LOGARITHMIC BOUND ON RANDOM CLOCK SKEW

STATEMENT

A clock tree delivers one edge from a source to N leaves, N ≥ 2. Each leaf delay is the sum of m independent Gaussian stage delays of standard deviation s, and all leaf delays have the same mean. Let S be the largest difference between any two leaf delays. Its expected value then satisfies

E[S] < B,  B = 2 s √(2 m ln N).  (1)

The bound holds for every way in which the leaves share stages, and for every statistical dependence between stages on different paths.

PREMISES AND CONVENTIONS

A stage is one buffer together with the wire it drives. The leaves are numbered i = 1, …, N, and D_i is the delay from the source to leaf i.

(a) D_i = X_i1 + X_i2 + … + X_im, where X_ik is the delay of the k-th stage on the path to leaf i.

(b) For each fixed i, the m delays X_i1, …, X_im are independent and Gaussian, each with standard deviation s > 0.

(c) The mean of D_i is the same number μ for every leaf. The means of individual stages may differ.

(d) Nothing is assumed about the joint distribution of delays on different paths. If leaves i and j share their k-th stage, X_ik and X_jk are the same random variable.

E denotes the average over the ensemble of trees described by these premises, P denotes probability, and ln is the natural logarithm. The skew is counted as a positive quantity:

S = max over i, j of |D_i − D_j|.  (2)

PROOF

Step 1. Distribution of one leaf delay.
Put Y_i = D_i − μ. A sum of independent Gaussian variables is Gaussian, and its variance is the sum of their variances. By (a), (b) and (c), Y_i is therefore Gaussian with mean zero and variance

σ² = m s²,  so σ = s √m.  (3)

Step 2. The skew as a sum of two maxima.
No difference |D_i − D_j| exceeds the largest delay minus the smallest, and the pair formed by the latest and the earliest leaf attains this value. The common mean μ cancels in the difference. Since −min Y_i = max(−Y_i),

S = M₊ + M₋,  M₊ = max_i Y_i,  M₋ = max_i (−Y_i).  (4)

Both maxima have finite expectation, because each is at most |Y_1| + … + |Y_N| in magnitude. Expectation is linear whether or not M₊ and M₋ are independent, so

E[S] = E[M₊] + E[M₋].  (5)

Step 3. The exponential average of one deviation.
Let t > 0 be a parameter with the dimension of inverse time. With the Gaussian density,

E[exp(t Y_i)] = 1/(σ√(2π)) ∫ exp(t y − y²/(2σ²)) dy,

where y runs from −∞ to ∞. Completing the square gives

t y − y²/(2σ²) = σ²t²/2 − (y − σ²t)²/(2σ²).

The first term on the right does not depend on y and leaves the integral as a factor. What remains is the integral of a normalised Gaussian density centred at σ²t, which equals 1. Hence

E[exp(t Y_i)] = exp(σ²t²/2).  (6)

Step 4. From the average of the maximum to a sum over leaves.
The exponential function lies on or above each of its tangents. With c = t E[M₊], this reads

exp(t M₊) ≥ exp(c) (1 + t M₊ − c).

Taking the expectation removes the term t M₊ − c, whose mean is zero, and leaves

exp(t E[M₊]) ≤ E[exp(t M₊)].  (7)

Because t > 0, the exponential of the maximum is the maximum of the exponentials. This maximum is one of the N positive numbers exp(t Y_i), and since N ≥ 2 it is smaller than their sum:

exp(t M₊) = max_i exp(t Y_i) < Σ_i exp(t Y_i).  (8)

The expectation of the sum is the sum of the expectations, for any dependence between the Y_i. Equations (6), (7) and (8) together give

exp(t E[M₊]) < N exp(σ²t²/2).

Taking the logarithm and dividing by t > 0,

E[M₊] < g(t),  g(t) = (ln N)/t + σ²t/2.  (9)

Step 5. The best value of t.
Inequality (9) holds for every t > 0, so the smallest value of g may be used. Direct expansion of the square confirms

g(t) = σ √(2 ln N) + [σ √(t/2) − √((ln N)/t)]².  (10)

The square is never negative. It vanishes when σ²t/2 = (ln N)/t, that is, at

t* = √(2 ln N)/σ.  (11)

Therefore

E[M₊] < σ √(2 ln N).  (12)

Step 6. The early side.
A Gaussian density with mean zero is symmetric, so −Y_i has the same distribution as Y_i. Equation (6) holds for −Y_i, and Steps 4 and 5 apply to M₋ without change:

E[M₋] < σ √(2 ln N).  (13)

Step 7. Conclusion.
Adding (12) and (13) according to (5), and inserting σ = s√m from (3), gives

E[S] < 2 σ √(2 ln N) = 2 s √(2 m ln N),

which is (1). ∎

WHY SHARED PATHS DO NOT ENTER

Dependence between leaves could enter at two places: the sum over leaves in Step 4 and the sum of the two maxima in (5). Both use the linearity of expectation, which needs no independence. Independence is used in Step 1, and there it concerns the stages along a single path.

CONSEQUENCES

1. More leaves at fixed depth.
Squaring (1) gives B² = 8 m s² ln N. Multiplying the number of leaves by a factor b > 1 at fixed m and s adds 8 m s² ln b to B². Replacing N by N² multiplies B by √2.

2. More levels at fixed branching.
Let each of the m levels multiply the number of branches by b, so that N = b^m. Then ln N = m ln b, and

B = 2 s m √(2 ln b).

At fixed s and b the bound is proportional to the number of levels: one factor √m comes from the accumulated variance, the other from the number of leaves.

3. A trunk common to all leaves.
Let the first r stages, with 0 ≤ r < m, be the same physical stages for every leaf. Their total delay C appears in every D_i and cancels from every difference D_i − D_j. The remainders D_i − C are sums of m − r independent Gaussian stage delays and have equal means. Applying (1) to them gives

E[S] < 2 s √(2 (m − r) ln N).  (14)

4. Correlated stages along a path.
Replace independence in (b) by jointly Gaussian stage delays with one correlation coefficient ρ between any two stages of a path, 0 ≤ ρ ≤ 1. The variance of D_i then consists of m variances s² and m(m − 1) covariances ρs²:

σ² = m s² [1 + (m − 1)ρ].

Steps 2 to 6 use σ alone, so

E[S] < 2 s √(2 m [1 + (m − 1)ρ] ln N).

At ρ = 1 this bound is √m times the bound for independent stages.

5. A stage budget.
If the expected skew is to stay below a target T, it suffices under premises (a) to (d) that

s ≤ T / (2 √(2 m ln N)),

because then B ≤ T.

A CASE THAT CAN BE EVALUATED: SEPARATE CHAINS

Let the N leaves be fed by N separate chains of m stages, all stage delays being independent. This arrangement satisfies (a) to (d), and its expected skew follows from a single integral.

Put Z_i = Y_i/σ, and let Φ(x) = [1 + erf(x/√2)]/2 be the probability that Z_i ≤ x. The distance between the smallest and the largest Z_i is the length of the set of points x with min Z_i ≤ x < max Z_i. Its expectation is the integral over x of the probability that x belongs to this set.

A point x fails to belong in two mutually exclusive cases: all Z_i are at most x, with probability Φ(x)^N, or all Z_i are greater than x, with probability [1 − Φ(x)]^N. Hence

E[S] = σ ∫ {1 − Φ(x)^N − [1 − Φ(x)]^N} dx,  (15)

with x running from −∞ to ∞. This value must lie below B.

NUMERICAL ILLUSTRATION

A clock tree in a small core has m = 5 stages and N = 64 leaves. The standard deviation of each stage delay is s = 2 ps, and premises (a) to (d) are taken to hold.

Deviation of one leaf delay, from (3):
σ = s √m = 4.47 ps.

Logarithm of the number of leaves:
ln N = 4.16.

Optimal parameter, from (11):
t* = 0.645 ps⁻¹.

Bound on the mean lateness of the latest leaf, from (12):
σ √(2 ln N) = 12.9 ps.

The same number bounds the mean earliness of the earliest leaf. The expected largest skew therefore satisfies

E[S] < B = 25.8 ps.

If the first stage is a single root buffer common to all leaves, (14) with r = 1 lowers the bound to 23.1 ps.

For comparison, 64 separate chains with the same m and s have, by (15), an expected skew of 21.0 ps. The bound B is 1.23 times this value.

The bound B lies above the expected skew of separate chains over the whole plotted range of N, with m = 5 and s = 2 ps held fixed. Both rise slowly with the number of leaves, and in relative terms the bound is loosest for the fewest leaves and becomes tighter as N grows.

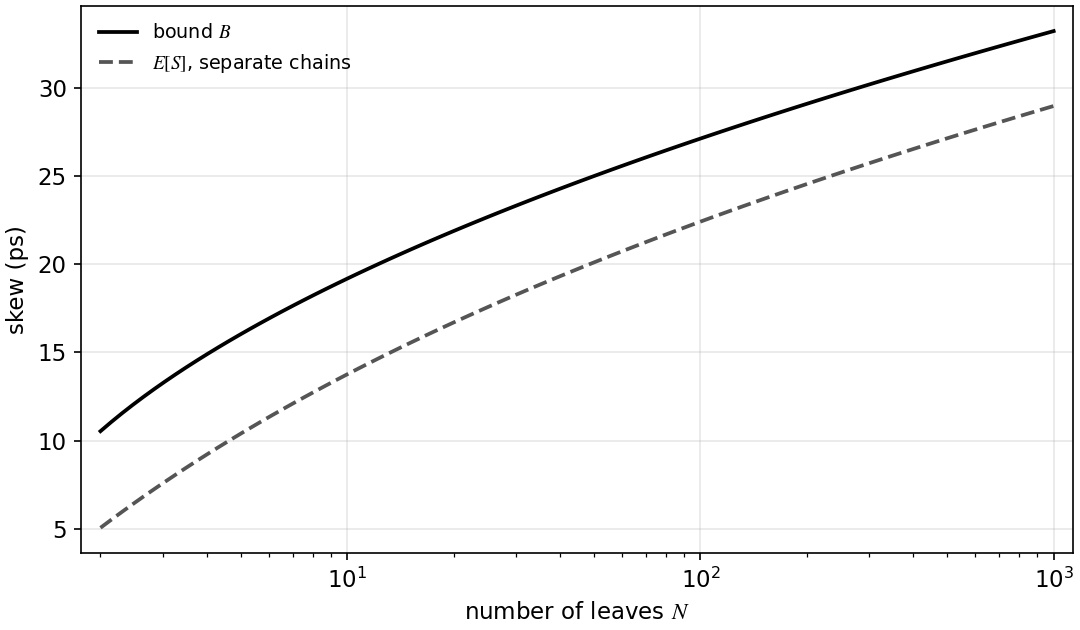

